Coulomb factor in Brownian coagulation: what are its limits, and where are the crossovers?

I have singly charged silicon particles, 20 nm in diameter, suspended at 300 K in a gas at high pressure. For continuum diffusion I was given this rule: multiply the neutral collision rate by b/(exp(b) − 1), where b = q₁q₂/(4π ε₀ εᵣ R kT) and R is the centre distance at contact.

Where does the factor come from? How does it behave for weak and strong charging, small and large particles, low and high temperature? And does εᵣ belong to the gas or to the silicon?

ANSWER

For your particles |b| = 2.79. In the diffusion limit, like charges reduce the collision rate to 0.183 of the neutral rate, and opposite charges raise it to 2.97 times the neutral rate. The permittivity in b is that of the gas. The crossover length is the distance at which the Coulomb energy equals kT, here 55.7 nm. Particle inertia gives a sizeable correction for the like-charged pair, derived near the end.

1. Premises and derivation

Let the spheres have radii a₁ and a₂, so R = a₁ + a₂. They diffuse independently, with constant relative diffusion coefficient D = D₁ + D₂. They stick at first contact. The suspension is dilute, the flux is steady, and other charges do not screen the pair. The force is the Coulomb force between the centres, with b > 0 for repulsion.

The rate coefficient K is defined by K n₁n₂ collisions per volume and time between two species. Within one population of identical particles the corresponding rate is K n²/2.

Put one sphere at the origin. With u(r) = bR/r as the potential energy divided by kT, the inward current of the others is

J = 4πr²D (dn/dr + n du/dr).

It has the same value at every r. Multiplying by exp(u) turns the bracket into a total derivative:

d[n exp(u)]/dr = J exp(bR/r)/(4πDr²).

Integrate from contact, where n = 0, to infinity, where n = n∞ and u = 0. With x = R/r,

n∞ = J/(4πDR) · ∫₀¹ exp(bx) dx = J/(4πDR) · [exp(b) − 1]/b.

Since K = J/n∞,

K = K₀ f(b), K₀ = 4πDR, f(b) = b/[exp(b) − 1].

The density profile that carries this current is

n(r)/n∞ = [exp(b − bR/r) − 1]/[exp(b) − 1].

At b = 0 the factor takes its limiting value f = 1.

2. Dimensional analysis

The problem contains D, R, kT and the Coulomb strength C = q₁q₂/(4πε₀εᵣ), which is an energy times a length. Mass is absent from the diffusion equation, so length, time and energy serve as three independent dimensions. Together with K there are five quantities, hence two dimensionless groups:

K/(DR) = function of C/(R kT).

The second group is b. It is also a ratio of lengths, b = L/R, with the signed length L = C/kT. Charge, temperature, permittivity and size therefore affect f through one number. Viscosity affects K₀ and leaves f unchanged.

For the gas I take an assumed εᵣ = 1. Two elementary charges then give |L| = 55.7 nm at 300 K. For equal spheres R is the particle diameter d, so |b| = |L|/d.

3. Weak charging: |b| ≪ 1

Expand the integral in section 1:

∫₀¹ exp(bx) dx = 1 + b/2 + b²/6 + …

Its reciprocal is

f(b) = 1 − b/2 + b²/12 + …

The first correction is half the contact energy in units of kT, because x is averaged uniformly between 0 and 1. It slows like-charged pairs and speeds up opposite pairs by equal amounts.

The quadratic term reaches 1/100 at |b| = 0.346, which for singly charged equal spheres means d = 161 nm. At 20 nm the linear formula fails outright for like charges: b exceeds 2, so 1 − b/2 is negative.

In a population with equal numbers of singly positive and singly negative particles, half of the pairs are of each kind. The linear terms cancel in the mean factor:

[f(b) + f(−b)]/2 = (b/2) coth(b/2) = 1 + b²/12 + …

Such a mixture starts to coagulate faster than a neutral population with the same K₀. Your particle size gives a mean factor of 1.58.

4. Strong charging: |b| ≫ 1

Repulsion. For b ≫ 1,

f(b) = b exp(−b) [1 + exp(−b) + …].

The exponential is the Boltzmann factor of the contact barrier. The prefactor b has a geometric origin: exp(bx) is concentrated within 1/b of x = 1, so the resistance to diffusion sits in a shell of thickness about R/b next to contact. A thinner shell is easier to cross.

Attraction. Write b = −β with β ≫ 1:

f(−β) = β/[1 − exp(−β)] = β [1 + exp(−β) + …].

The leading rate is K = 4πDRβ = 4πD|L|. The contact distance has dropped out, and |L| acts as the capture radius.

Both leading forms, b exp(−b) and β, fall below the full factor by the same fraction, exp(−|b|). For your particles this fraction is 0.0617, which places them on the strong-charging side.

5. Where the crossovers lie

The scale is |b| = 1, or R = |L|. Definite criteria give definite positions:

• Like charges halve the rate when exp(b) = 1 + 2b, so b = 1.26. For singly charged equal spheres, d = 44.3 nm.

• Opposite charges double the rate when β = 2[1 − exp(−β)], so β = 2 + W(−2 exp(−2)) = 1.59, where W is the principal Lambert function. This gives d = 35.0 nm.

• For attraction, the weak-charging line 1 + β/2 meets the strong-charging line β at β = 2, or d = |L|/2 = 27.9 nm.

Diffusion-limit factors for singly charged equal spheres at the same temperature:

d = 10 nm: |b| = 5.57, like 0.0213, opposite 5.59
d = 20 nm: |b| = 2.79, like 0.183, opposite 2.97
d = 50 nm: |b| = 1.11, like 0.544, opposite 1.66
d = 200 nm: |b| = 0.279, like 0.867, opposite 1.15

In every row the two factors differ by |b|, since f(−b) − f(b) = b.

At what particle size does charge begin to matter? The plot shows the diffusion-limit factors for singly charged equal spheres at 300 K in a gas with εᵣ = 1, with the crossover length |L| marked. Well above |L| both curves approach the neutral rate, while below it they separate, and the like-charged rate falls much more steeply than the opposite-charged rate rises.

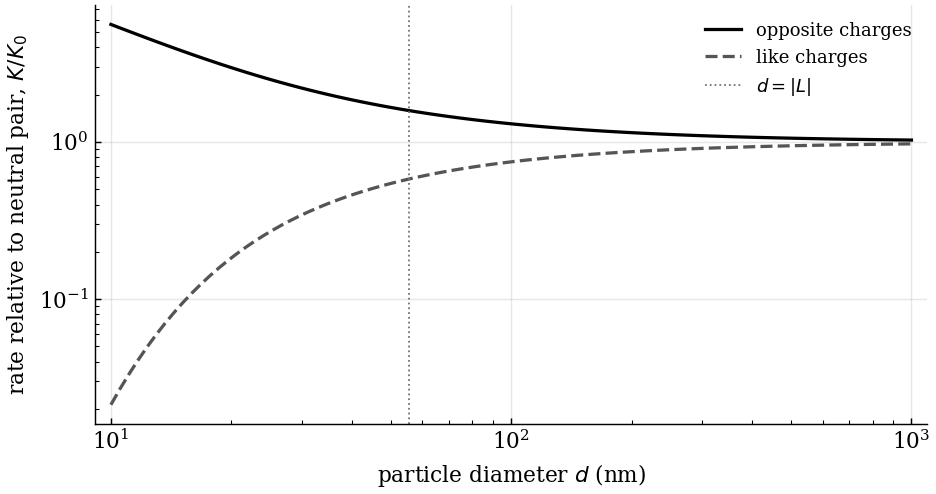

6. Scaling with size, temperature and charge

Size. With Stokes drag, Dᵢ = kT/(6πηaᵢ), and

K₀ = (2kT/3η) (a₁ + a₂)²/(a₁a₂).

For equal spheres K₀ = 8kT/(3η), independent of size. All the size dependence of K then comes from f:

• large d: K → K₀ (1 − L/(2d)), with L signed;
• small d, like charges: K → K₀ (L/d) exp(−L/d);
• small d, opposite charges: K → K₀ |L|/d.

For a model gas with assumed viscosity 3 × 10⁻⁵ Pa s, the neutral coefficient is 3.68 × 10⁻¹⁰ cm³/s. The diffusion-limit coefficients are 6.75 × 10⁻¹¹ cm³/s for like charges and 1.09 × 10⁻⁹ cm³/s for opposite charges.

Temperature. Hold η and εᵣ fixed. Then K₀ is proportional to T and b to 1/T, so

d ln K/d ln T = b/[1 − exp(−b)] = f(−b).

The temperature exponent of a pair equals the Coulomb factor of the pair with the opposite sign of b. Your like-charged pair has exponent 2.97, and your oppositely charged pair has 0.183. At high temperature both exponents tend to 1. At low temperature the repulsive exponent grows as b, while the attractive one tends to zero: diffusion slows as T falls, but the capture radius |L| grows as 1/T.

Charge number. For charges z₁e and z₂e, b is proportional to z₁z₂. Two like particles with two elementary charges each have four times the b of your pair, and their factor is 1.62 × 10⁻⁴.

7. Which permittivity, and does silicon enter?

A spherically symmetric charge distribution produces the same outside field as a point charge at the centre, in the medium outside. So εᵣ is the gas value. Inserting the static dielectric constant of silicon, 11.7 (compiled value at 300 K, Ioffe Institute), would give |b| = 0.238 and make the charge effect far too weak.

Silicon enters through polarisation, which the pure Coulomb premise omits. Here is its leading long-range term for equal spheres, with the bulk dielectric constant used for the particles. Each sphere has polarisability 4πε₀κa³, where κ = (ε_Si − 1)/(ε_Si + 2) for εᵣ = 1. Each lies in the other's field, and the two induced-dipole energies add to

U_ind = −κ e²a³/(4πε₀r⁴).

At contact distance R = 2a this changes the exponent in the integral from bx to bx − px⁴, with p = κ|b|/8. To first order in p, the rate rises by the fraction

p · ∫₀¹ x⁴ exp(bx) dx / ∫₀¹ exp(bx) dx.

For your particles this is 0.108 for like charges and 0.0173 for opposite charges. Repulsion gives the larger value because its resistance is concentrated near contact, where the induced-dipole energy is greatest. These numbers belong to the model that keeps the charge–induced-dipole energy and drops higher multipoles.

8. What “continuum” requires: two lengths

The first length is the mean free path λ of the gas molecules. Stokes drag without slip requires λ ≪ a. With an assumed λ = 0.3 nm for the high-pressure model gas, λ/a = 0.0300.

The second length is the distance over which the particles' relative motion keeps its direction. Take equal spheres of mass m, reduced mass μ = m/2, and a Langevin equation with instantaneous drag:

ℓ = D √(μ/kT) = √(2mkT)/(6πηa).

This contains η but not λ. Shortening the mean free path at fixed viscosity therefore leaves ℓ unchanged. With an assumed particle density of 2300 kg/m³, ℓ = 1.58 nm and ℓ/R = 0.0790.

The leading inertial correction comes from the boundary condition. Near a perfectly absorbing plane, the Milne solution of the Klein–Kramers equation has a density that extrapolates to zero at a distance |ζ(1/2)|ℓ behind the plane, where ζ is the Riemann zeta function and |ζ(1/2)| = 1.46. For ℓ/R → 0 at fixed b, the diffusion solution must therefore start from the contact value

n(R) = H J/(4πDR), H = |ζ(1/2)| ℓ/R,

instead of zero. Repeating the integration of section 1 adds H exp(b) to the resistance:

K₀/K = [exp(b) − 1]/b + H exp(b).

To first order in H,

K = K₀ f(b) [1 − H f(−b)].

The regimes follow directly:

• neutral pair: the fractional reduction is H;
• strong repulsion: it is Hb, so ℓ must be small compared with the barrier shell R/b, which is a stricter condition than ℓ ≪ R;
• strong attraction: it is Hβ exp(−β), so the first-order term vanishes as β grows.

For your particles in this model gas the first-order reduction is 0.342 for like charges and 0.0211 for opposite charges. The value 0.183 for like charges is thus the ℓ → 0 limit, and in this gas it overestimates the rate.

At fixed density, viscosity and temperature, ℓ grows as the square root of d, so H falls as 1/√d. The reduction for singly charged like pairs drops to 1/10 at d = 61.5 nm. That diameter marks the crossover to the regime where b/(exp(b) − 1) gives the like-charged rate to within a first-order inertial correction of one tenth.